REGULAR CONTACTS MAXIMISE TRIBOCORROSION REMOVAL

1. Statement

Let a point on a copper surface be scratched repeatedly in a passivating slurry. Each contact strips the passive film and restarts the same anodic current density i(t), where t is the time since the last contact and i(t) ≥ 0 never increases. If the contact intervals X are independent, identically distributed and of mean T, the long-run mean current density J obeys

J ≤ (1/T) ∫₀ᵀ i(t) dt.

Equally spaced contacts reach the bound. If i(t) strictly decreases, no other interval distribution of mean T reaches it.

For exponential repassivation,

i(t) = ip + (i0 − ip) exp(−t/τ), with i0 > ip ≥ 0,

regular and Poisson contacts give

J_R = ip + (i0 − ip)(τ/T)[1 − exp(−T/τ)],
J_P = ip + (i0 − ip)/(1 + T/τ).

2. Premises and conventions

Anodic current counts as positive. A contact is instantaneous and resets the whole area of the point considered. The current law i(t) is the same for regular and random scratching, and the two are compared at equal mean interval T. The tip runs on a circular track, so that steady rotation gives each point equally spaced contacts.

Removal here means the electrochemical part. All oxidised metal is taken to leave the track, with a fixed charge q per unit volume of metal. The surface then recedes at the mean speed v = J/q, so the schedule that maximises J also maximises v.

3. Dimensional analysis

The exponential law contains two current densities, i0 and ip, and one time, τ. The schedule adds the time T. Together with J these are five quantities built from two independent dimensions, current density and time. Three dimensionless groups remain:

J/i0, ip/i0 and u = T/τ.

Because i(t) is a constant plus a multiple of one decaying function, the dependence on ip/i0 separates. Define the transient share

G = (J − ip)/(i0 − ip).

It depends on u and on the shape of the interval distribution alone:

G_R(u) = [1 − exp(−u)]/u for regular contacts,
G_P(u) = 1/(1 + u) for Poisson contacts.

In terms of the contact rate f = 1/T, the share depends on the product fτ. Doubling the rate and doubling the repassivation time therefore have the same effect on G.

4. Limits, corrections and crossovers

Contact interval and repassivation time

Fast contacts, u → 0:
G_R = 1 − u/2 + u²/6 − …
G_P = 1 − u + u² − …

The mean current approaches i0. The leading loss for Poisson contacts is twice that for regular contacts.

Slow contacts, u → ∞:
G_R = 1/u − exp(−u)/u
G_P = 1/u − 1/u² + …

Both schedules approach J = ip + (i0 − ip)τ/T, in which every contact delivers its full transient charge (i0 − ip)τ. The correction is exponentially small in u for regular contacts and algebraic for Poisson contacts.

These formulas also give the limits in τ at fixed T. For small τ the transient current grows in proportion to τ. For large τ the mean current J approaches i0, with a leading deficit of (i0 − ip)T/(2τ) for regular and (i0 − ip)T/τ for Poisson contacts.

The limiting forms G = 1 and G = 1/u cross at u = 1, or f = 1/τ. A second measure of the crossover is the local exponent n = d ln G/d ln f:

n_R = 1 − u/[exp(u) − 1], n_P = u/(1 + u).

Each runs from 0 for fast contacts to 1 for slow contacts. The value 1/2 occurs at u = 1 for Poisson contacts and at u = 1.26 for regular contacts.

Gain from regularity

The difference in transient share is

D = G_R − G_P = [1 − (1 + u) exp(−u)]/[u(1 + u)].

It behaves as u/2 for small u and as 1/u² for large u. Its single maximum, 0.133, lies at u = 0.869.

The ratio is

G_R/G_P = (1 + u)[1 − exp(−u)]/u.

It behaves as 1 + u/2 for small u and as 1 + 1/u for large u. Its single maximum, 1.30, lies at u = 1.79, the positive root of exp(u) = 1 + u + u².

The scaled contact interval u = T/τ alone sets the two transient shares plotted here, G_R for regular and G_P for Poisson contacts. The regular curve lies above the Poisson curve, and the two approach each other for both fast and slow contacts. The vertical line at u = 0.869 marks their largest difference.

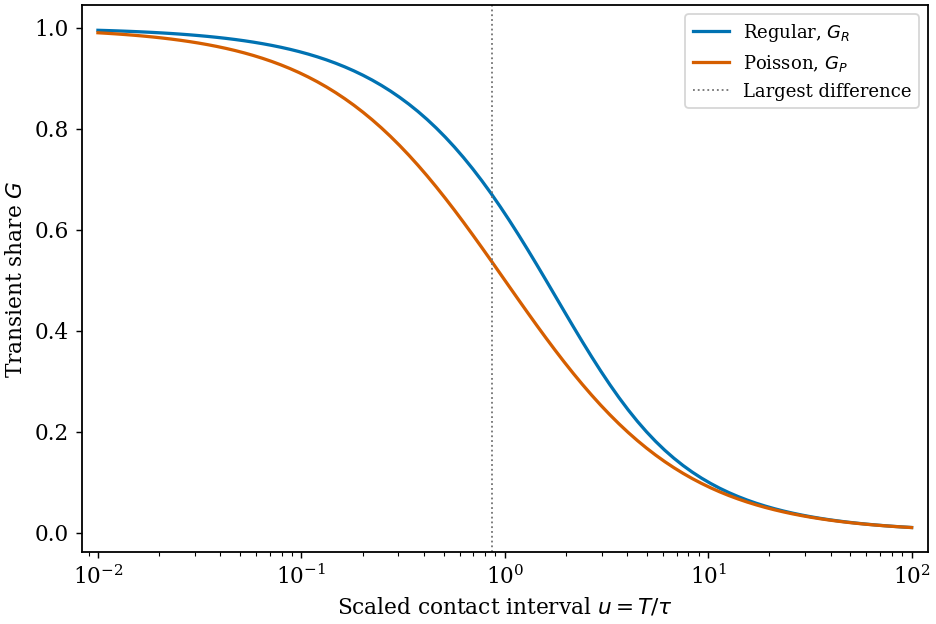

The gain can also be expressed as a contact rate. Poisson contacts of mean interval T′ match regular contacts of interval T when

T′/τ = u/[1 − exp(−u)] − 1.

The required rate factor m = T/T′ is 2 − u/3 + … for fast contacts and 1 + 1/u + … for slow contacts. It does not depend on i0 or ip.

Initial and passive current densities

At fixed u, J = i0 G + ip(1 − G) is linear in both current densities. As ip → 0, J tends to i0 G with the correction ip(1 − G). As i0 → ip, J tends to ip with the correction (i0 − ip)G. For i0 much larger than ip(1 − G)/G, J is proportional to i0 to leading order.

For ip > 0, let a = (i0 − ip)/ip be the current contrast. The ratio of total currents is

J_R/J_P = 1 + aD/(1 + aG_P).

For small a this is 1 + aD − a²DG_P + …. For large a it is G_R/G_P − D/(aG_P²) + …. The two leading forms of the gain, aD and D/G_P, cross at aG_P = 1, or a = 1 + u. The ratio rises with a, so for every current contrast J_R/J_P is less than the maximum 1.30 of G_R/G_P.

The passive and transient contributions to J are equal when G = 1/a. For a > 1 this occurs at

u = a − 1 for Poisson contacts,
u = a + W₀(−a exp(−a)) for regular contacts,

where W₀ is the principal branch of the Lambert function. At larger u the passive contribution is the larger one. For a ≤ 1 it is the larger one at every u > 0.

Irregularity of the contacts

Let c be the standard deviation of X divided by T. For fast contacts with a finite third moment of X,

G = 1 − (1 + c²)u/2 + …

To follow the irregularity at any u, take gamma-distributed intervals with shape k = 1/c². Then

G_k = [1 − (1 + u/k)^(−k)]/u.

The case k = 1 is Poisson contact, and k → ∞ is regular contact. At fixed u the limits are:

Small c: G_k = G_R − c²u exp(−u)/2 + …
Large c: G_k = ln(1 + c²u)/(c²u) + …

The share thus tends to zero for extreme irregularity at fixed T, and J tends to ip. The small-c penalty would consume the whole regular share at

c² = 2[exp(u) − 1]/u².

Beyond this value the truncated form is negative, so it cannot represent G_k, which is positive.

5. Numbers for the single-tip setting

The tip contacts each point at 10 Hz, and the repassivation time is τ = 30 ms. Hence T = 100 ms and u = 3.33. The setting lies on the slow side of u = 1, which corresponds to 33.3 Hz.

Transient share, regular: 0.289
Transient share, Poisson: 0.231
Ratio of the shares: 1.25
Local exponent, regular: 0.877
Local exponent, Poisson: 0.769

Random scratching needs a mean rate of 13.6 Hz to match the regular tip, a rate factor of 1.36.

The current densities are parameters of a model track: an assumed i0 = 10 mA/cm² and an assumed ip = 1 mA/cm². Their contrast is a = 9. The charge per volume is also assumed, q = 3 × 10⁴ C/cm³. The model gives:

Mean current density, regular: 3.60 mA/cm²
Mean current density, Poisson: 3.08 mA/cm²
Recession speed, regular: 1.20 nm/s
Recession speed, Poisson: 1.03 nm/s
Gain in removal from regularity: 17.1 %

The gain in total removal is smaller than the gain in transient share because both schedules carry the same passive current. Here a exceeds 1 + u, so the setting lies on the high-contrast side of the crossover between aD and D/G_P. The passive and transient contributions become equal at lower rates: 3.70 Hz for regular and 4.17 Hz for Poisson contacts.

Changing the rate at fixed τ moves the same model through its regimes:

At 1 Hz, u = 33.3: G_R = 0.0300, G_P = 0.0291.
At 10 Hz, u = 3.33: G_R = 0.289, G_P = 0.231.
At 100 Hz, u = 0.333: G_R = 0.850, G_P = 0.750.

The ratio of transient shares is greatest at 18.6 Hz. The difference of transient shares is greatest at 38.4 Hz.

For a nominally regular tip with an assumed timing scatter c = 0.2 and gamma-distributed intervals, the share falls from 0.2893 to 0.2869. The small-c formula gives 0.2869. At this u, the small-c formula reaches zero at c = 2.21.

6. Proofs

The bound

Let Q(x) = ∫₀ˣ i(t) dt be the charge per area delivered during an interval x. It is finite for every finite x, since the initial current is integrable. For every x ≥ 0,

Q(x) ≤ Q(T) + i(T)(x − T).

If x > T, the current between T and x is at most i(T), which gives the inequality. If x < T, the current between x and T is at least i(T), so Q(T) − Q(x) ≥ i(T)(T − x), which is the same inequality.

Put x = X and average. Since the mean of X is T, the last term vanishes and E[Q(X)] ≤ Q(T). The mean charge is therefore finite. The renewal reward theorem, for independent and identically distributed intervals of finite mean, gives J = E[Q(X)]/T. Hence J ≤ Q(T)/T.

For X = T equality holds. If i(t) strictly decreases, the line inequality is strict at every x ≠ T, so equality requires X = T with probability one.

The exponential law

Integration of i(t) gives

Q(x) = ip x + (i0 − ip)τ[1 − exp(−x/τ)].

Averaging over X and dividing by T gives the share for any interval distribution:

G = {1 − E[exp(−X/τ)]}/u.

For regular contacts E[exp(−X/τ)] = exp(−u). For Poisson contacts the interval density is exp(−x/T)/T, so

E[exp(−X/τ)] = (1/T)/(1/T + 1/τ) = 1/(1 + u).

Then G_P = [u/(1 + u)]/u = 1/(1 + u). For gamma intervals of mean T and shape k, the corresponding average is (1 + u/k)^(−k).

Fast and slow contacts

For y ≥ 0,

y − y²/2 ≤ 1 − exp(−y) ≤ y − y²/2 + y³/6.

Set y = X/τ, average and divide by u. Since E[X²] = T²(1 + c²),

G = 1 − (1 + c²)u/2 + r, with 0 ≤ r ≤ E[X³]/(6τ²T).

Regular contacts have c = 0 and Poisson contacts have c = 1, which explains the factor of two between their leading losses. The second-order terms follow from the series of exp(−u) and 1/(1 + u).

For slow contacts G_R needs no expansion. For Poisson contacts,

1/(1 + u) = 1/u − 1/u² + 1/[u²(1 + u)],

and the last term is of third order in 1/u.

The local exponents follow from n = −d ln G/d ln u. For regular contacts, n_R = 1/2 requires exp(u) − 1 = 2u. The quotient [exp(u) − 1]/u increases from 1 without bound, so there is one positive root.

The two maxima

Setting the derivative of G_R/G_P to zero gives exp(u) = 1 + u + u². Dividing the difference of the two sides by u² leaves

−1/2 + u/6 + u²/24 + …,

which increases from a negative value without bound. There is one positive root. The derivative of the ratio is positive before it and negative after it.

For the difference D, the derivative vanishes when K(u) = 0, where

K(u) = u + ln(1 + 2u) − 3 ln(1 + u).

The derivative of D has the sign of −K. Moreover,

K′(u) = u(2u − 1)/[(1 + u)(1 + 2u)].

Thus K starts at zero, falls until u = 1/2 and then rises without bound. It has one positive root, at which D is greatest.

Rate matching and current contrast

Equating 1/(1 + T′/τ) to G_R gives the matching formula. Its small-u expansion is T′/τ = u/2 + u²/12 + …, so m = 2 − u/3 + …. For large u, T′/τ tends to u − 1 with an exponentially small correction, so m = 1 + 1/u + ….

Dividing J_R and J_P by ip gives 1 + aG_R and 1 + aG_P. Their ratio is 1 + aD/(1 + aG_P). The gain aD/(1 + aG_P) has the positive derivative D/(1 + aG_P)² with respect to a, so it rises towards D/G_P.

Equality of passive and transient current for regular contacts requires u = a − a exp(−u). With w = u − a this becomes w exp(w) = −a exp(−a). For a > 1 the principal branch gives the positive u; the other real branch gives u = 0.

Irregular contacts

For large k, k ln(1 + u/k) = u − u²/(2k) + …. Therefore

(1 + u/k)^(−k) = exp(−u)[1 + u²/(2k) + …].

Inserting this in G_k with 1/k = c² gives the small-c penalty. For small k, the quantity z = k ln(1 + u/k) tends to zero, and G_k = [1 − exp(−z)]/u = z/u + …, which is the large-c form.